Student: An electron spin coupled to one spin-1/2 nucleus has four levels. If the microwaves act on the electron, I would expect the nucleus to keep its state, which leaves two EPR lines. How do you get four?

Lecturer: By finding the axis along which the nucleus is quantized, separately for each electron state. Start with the premises. There is one electron spin S = 1/2 with an isotropic g factor and one nuclear spin I = 1/2 with g factor gn, in a static field B₀ along z. Spin operators are dimensionless, and Hamiltonians are divided by ħ, so their coefficients are angular frequencies. With the Bohr magneton μB and the nuclear magneton μN, the Zeeman frequencies are

ωS = g μB B₀/ħ,   ωI = −gn μN B₀/ħ,

so ωI is negative when gn is positive. The hyperfine coupling is axial, with an isotropic part a and an anisotropic part T. Its symmetry axis is a unit vector n at a fixed angle θ to the field, and we choose the x axis so that n = (sin θ, 0, cos θ). Then

Hlab = ωS Sz + ωI Iz + a S·I + T[3(S·n)(I·n) − S·I].   (1)

We also assume a high field for the electron: ωS is much larger than |a|, |T| and |ωI|. We assume nothing about the size of ωI relative to a and T.

Student: Equation (1) still couples the two electron states. What does the high field do about that?

Lecturer: Sort the hyperfine terms by their electron operator. Since S·n = Sx sin θ + Sz cos θ, those containing Sz are

Sz[(a − T) Iz + 3T cos θ (Ix sin θ + Iz cos θ)] = A SzIz + B SzIx,

where

A = a + T(3cos²θ − 1),   B = 3T sin θ cos θ.   (2)

Here B is a coupling frequency, distinct from the field B₀. The other hyperfine terms contain Sx or Sy. Call the pair of states with mS = +1/2 the α manifold, and the pair with mS = −1/2 the β manifold. The Sx and Sy terms have no matrix elements within a manifold. They connect the two manifolds, which lie about ωS apart, so they first shift the levels in second-order perturbation theory, by amounts of order (coupling)²/ωS. We work to first order and drop them.

What remains commutes with Sz. Passing to a frame in which the electron spin rotates about z at the microwave frequency ωmw therefore subtracts ωmw Sz and changes nothing else. With the offset Ω = ωS − ωmw,

H = Ω Sz + ωI Iz + A SzIz + B SzIx.   (3)

Student: That looks inconsistent. You discard SxIx, which is off-diagonal, and keep SzIx, which is off-diagonal too.

Lecturer: The criterion is the ratio of a matrix element to the gap it bridges. The term B SzIx has elements ±B/4 between nuclear states whose diagonal energies differ by ωI ± A/2. No premise makes that gap large, and it vanishes in one manifold when |A| = 2|ωI|. So we keep B to all orders.

Student: Then you have a 4×4 matrix to diagonalize.

Lecturer: It splits into two 2×2 blocks, because H commutes with Sz. Replacing Sz by +1/2 or −1/2 gives the blocks Ω/2 + hα and −Ω/2 + hβ, with the nuclear operators

hα = (ωI + A/2) Iz + (B/2) Ix,
hβ = (ωI − A/2) Iz − (B/2) Ix.   (4)

Each has the form p Iz + q Ix, which describes a nucleus in an effective field. For spin 1/2, Ix² = Iz² = 1/4 and IxIz + IzIx = 0, so

(p Iz + q Ix)² = (p² + q²)/4.

The operator is traceless, so its two eigenvalues are opposite and equal ±½√(p² + q²). The four levels are

E(α,±) = Ω/2 ± ωα/2,   E(β,±) = −Ω/2 ± ωβ/2,   (5)

and the splittings within the manifolds are the nuclear frequencies

ωα = √[(ωI + A/2)² + B²/4],
ωβ = √[(ωI − A/2)² + B²/4].   (6)

Student: Your square roots have thrown away the sign of ωI ± A/2, and you told me that ωI can be negative.

Lecturer: By convention ωα and ωβ are positive, and we exclude the case in which one of them is zero. The signs go into the directions of the effective fields. Define angles ηα and ηβ, measured from z toward x over the full circle, by

cos ηα = (ωI + A/2)/ωα,   sin ηα = B/(2ωα),
cos ηβ = (ωI − A/2)/ωβ,   sin ηβ = −B/(2ωβ).   (7)

Then hα = ωα uα·I with the unit vector uα = (sin ηα, 0, cos ηα), and likewise for β. The eigenstates of uα·I are the Iz eigenstates |↑⟩ and |↓⟩ rotated about y through ηα:

|α,+⟩ = cos(ηα/2)|↑⟩ + sin(ηα/2)|↓⟩,
|α,−⟩ = −sin(ηα/2)|↑⟩ + cos(ηα/2)|↓⟩.   (8)

The same formulas with ηβ give |β,+⟩ and |β,−⟩. These kets denote the nuclear part of each state, with α or β naming its manifold.

Student: I still see nothing that flips the nucleus.

Lecturer: The nuclear state stays as it is when the electron flips, but it must then be expanded in the eigenstates of the other manifold. Take a weak microwave field perpendicular to B₀, and leave out its counter-rotating part and its coupling to the nucleus. It adds ω₁Sx to (3), where ω₁ measures its amplitude. Take the initial density operator to be a constant plus a term proportional to Sz, so that all four EPR transitions have the same population difference. By the golden rule their intensities are then proportional to the squared matrix elements of Sx, and we normalize them as the squared elements of 2Sx.

The electron factor of such an element is 1, and the nuclear factor is an overlap of the states (8). Define

η = (ηα − ηβ)/2.

The subtraction formulas for sine and cosine give

⟨α,+|β,+⟩ = ⟨α,−|β,−⟩ = cos(ηα/2) cos(ηβ/2) + sin(ηα/2) sin(ηβ/2) = cos η,
⟨α,+|β,−⟩ = −⟨α,−|β,+⟩ = sin(ηα/2) cos(ηβ/2) − cos(ηα/2) sin(ηβ/2) = sin η.

The line positions, as offsets from ωmw, are differences of the levels (5). With ω₊ = ωα + ωβ and ω₋ = ωα − ωβ, the four lines are

(β,+) → (α,+) at Ω + ω₋/2, intensity cos²η,
(β,−) → (α,−) at Ω − ω₋/2, intensity cos²η,
(β,−) → (α,+) at Ω + ω₊/2, intensity sin²η,
(β,+) → (α,−) at Ω − ω₊/2, intensity sin²η.

Each starting level thus branches into two transitions whose intensities add to 1. Since ω₊ exceeds |ω₋|, the first two lines are the inner pair and the last two the outer pair.

Student: That hides the answer in an angle. What is η in terms of the couplings?

Lecturer: Apply the subtraction formulas to 2η = ηα − ηβ and insert (7):

ωα ωβ cos 2η = (ωI + A/2)(ωI − A/2) − B²/4,
ωα ωβ sin 2η = (B/2)(ωI − A/2) + (ωI + A/2)(B/2).

In the second line A cancels, which leaves

cos 2η = [ωI² − (A² + B²)/4]/(ωα ωβ),
sin 2η = B ωI/(ωα ωβ).   (9)

The intensities follow from cos²η = (1 + cos 2η)/2 and sin²η = (1 − cos 2η)/2. Four times their product defines the parameter

k = 4 cos²η sin²η = sin²(2η) = [B ωI/(ωα ωβ)]².   (10)

Student: So the cos²η lines are the allowed ones and the sin²η lines the forbidden ones? Try B = 0 and |A| > 2|ωI|. Then (9) gives cos 2η = −1, and the allowed lines have zero intensity.

Lecturer: The labels + and − mean the upper and lower level of a manifold, and they need not match the sign of mI. In your example the two effective fields are antiparallel, so keeping mI means going from + to − or back. There ω₊ = |A|, and the outer pair at Ω ± A/2 is the doublet you expected at the start.

We therefore define the allowed pair as the stronger one. By (9) it is the inner pair when 4ωI² > A² + B², and the outer pair when 4ωI² < A² + B². In the second case we can exchange the two labels of the β manifold. By (8) this amounts to adding π to ηβ, which shifts η by π/2, interchanges cos²η and sin²η, and leaves k unchanged. With that labeling the allowed lines have intensity cos²η and the forbidden lines sin²η in both cases, and

allowed intensity = [1 + √(1 − k)]/2,
forbidden intensity = [1 − √(1 − k)]/2.   (11)

Student: Equation (10) also gives k = 0 for ωI = 0, however large B is. How can strong mixing of |↑⟩ and |↓⟩ produce no forbidden lines?

Lecturer: For ωI = 0, equation (4) gives hβ = −hα, so both manifolds share the same nuclear eigenstates. Branching requires effective fields that are not collinear, since k is the squared sine of the angle between them. By (2), k also vanishes for T = 0, for θ = 0 and for θ = π/2. It reaches its maximum of 1 when 4ωI² = A² + B² with B nonzero: the fields are then perpendicular, and all four lines have intensity 1/2. When |ωI| is much larger than |A| and |B|, both nuclear frequencies approach |ωI|, so k approaches B²/ωI² and falls as 1/B₀².

Student: If cos²η and sin²η already describe the spectrum, why introduce k?

Lecturer: Because it sets the depth of the modulation of a two-pulse echo. Take the sequence π/2, delay τ, π, delay τ, with no relaxation and with instantaneous pulses that rotate the electron spin and leave the nucleus alone. The first pulse, about y, turns Sz into Sx. Let C be the 2×2 nuclear block of the density operator with its rows in α and its columns in β, scaled so that it starts as the unit matrix. The normalized expectation value of Sx is then V = ½ Re Tr C.

A delay turns C into exp(−iΩτ) Uα C Uβ†, where Uα = exp(−i hα τ) and Uβ = exp(−i hβ τ). The π pulse, about x, exchanges the manifolds and turns C into C†. After the second delay the offset has canceled:

V = ½ Re Tr(Uα Uβ Uα† Uβ†).

For spin 1/2, Uβ = cos(ωβτ/2) − 2i sin(ωβτ/2) uβ·I. The product Uα Uβ Uα† has the same form, with uβ rotated about uα through ωατ into a unit vector u′. The spin components are traceless, and Tr[(u′·I)(uβ·I)] = u′·uβ/2, so

V = cos²(ωβτ/2) + sin²(ωβτ/2) u′·uβ.

The rotation preserves the component of uβ along uα and turns the perpendicular component, which gives

u′·uβ = cos²(2η) + sin²(2η) cos(ωατ) = 1 − 2k sin²(ωατ/2).

Hence

V = 1 − 2k sin²(ωατ/2) sin²(ωβτ/2)
  = 1 − (k/4)[2 − 2cos(ωατ) − 2cos(ωβτ) + cos(ω₋τ) + cos(ω₊τ)].   (12)

The echo oscillates at the two nuclear frequencies and at their sum and difference, with amplitudes proportional to k.

Student: Put numbers in, and show me that the term you kept matters more than the terms you dropped.

Lecturer: Take a model hydrogen-containing point defect in a semiconductor crystal, with one unpaired electron, one proton and a single orientation. Its assumed round parameters are g = 2.0, gn = 5.6, a/2π = 10 MHz and T/2π = 5 MHz, so the results belong to this model. Set the field to 0.35 tesla and θ to 45°.

The electron resonates at ωS/2π = 9.80 GHz, in X band, and ωI/2π = -14.94 MHz. Equation (2) gives A/2π = 12.50 MHz and B/2π = 7.50 MHz. From (6),

ωα/2π = 9.46 MHz,   ωβ/2π = 21.52 MHz.

By (9) the two effective fields make an angle of 33.4°. Here 4ωI² exceeds A² + B², so the inner lines are the allowed ones. They lie at ±6.03 MHz from the center of the spectrum, each with cos²η = 0.918. The forbidden lines lie at ±15.49 MHz, each with sin²η = 0.082. Equation (10) gives k = 0.303, so by (12) the echo stays between 1 − 2k = 0.395 and 1.

The peak k = 1 appears at 0.17 tesla, where 4ωI² = A² + B², when we plot k and the line intensities from (9) and (10) against B₀ with A/2π = 12.50 MHz and B/2π = 7.50 MHz held fixed. All four lines have intensity 1/2 there; the outer pair is the stronger one at lower fields, and the inner pair at higher fields, as in our example. Far from this crossing on either side, the weaker pair and the echo modulation fade together.

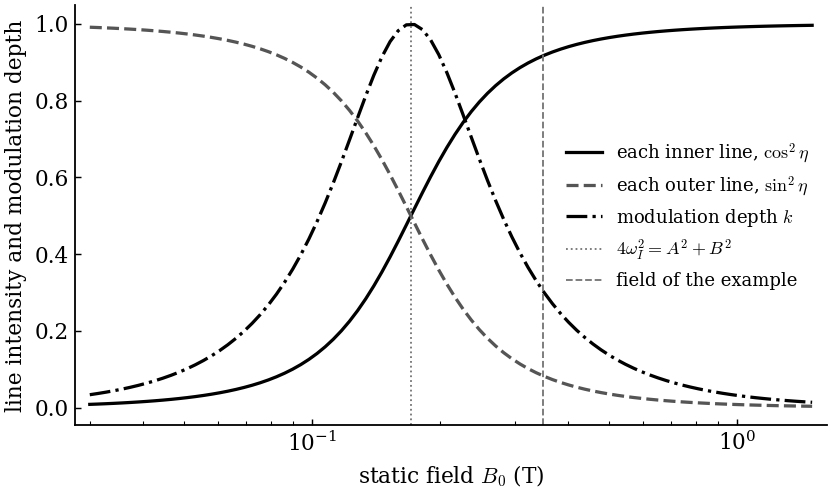

Dropping B would remove the forbidden lines and the echo modulation, and would lower ωα/2π by 0.77 MHz and ωβ/2π by 0.33 MHz. Restoring the Sx and Sy terms, by diagonalizing the full 4×4 matrix (1) numerically, changes the same two frequencies by the much smaller amounts of 1.8 kHz and 1.4 kHz.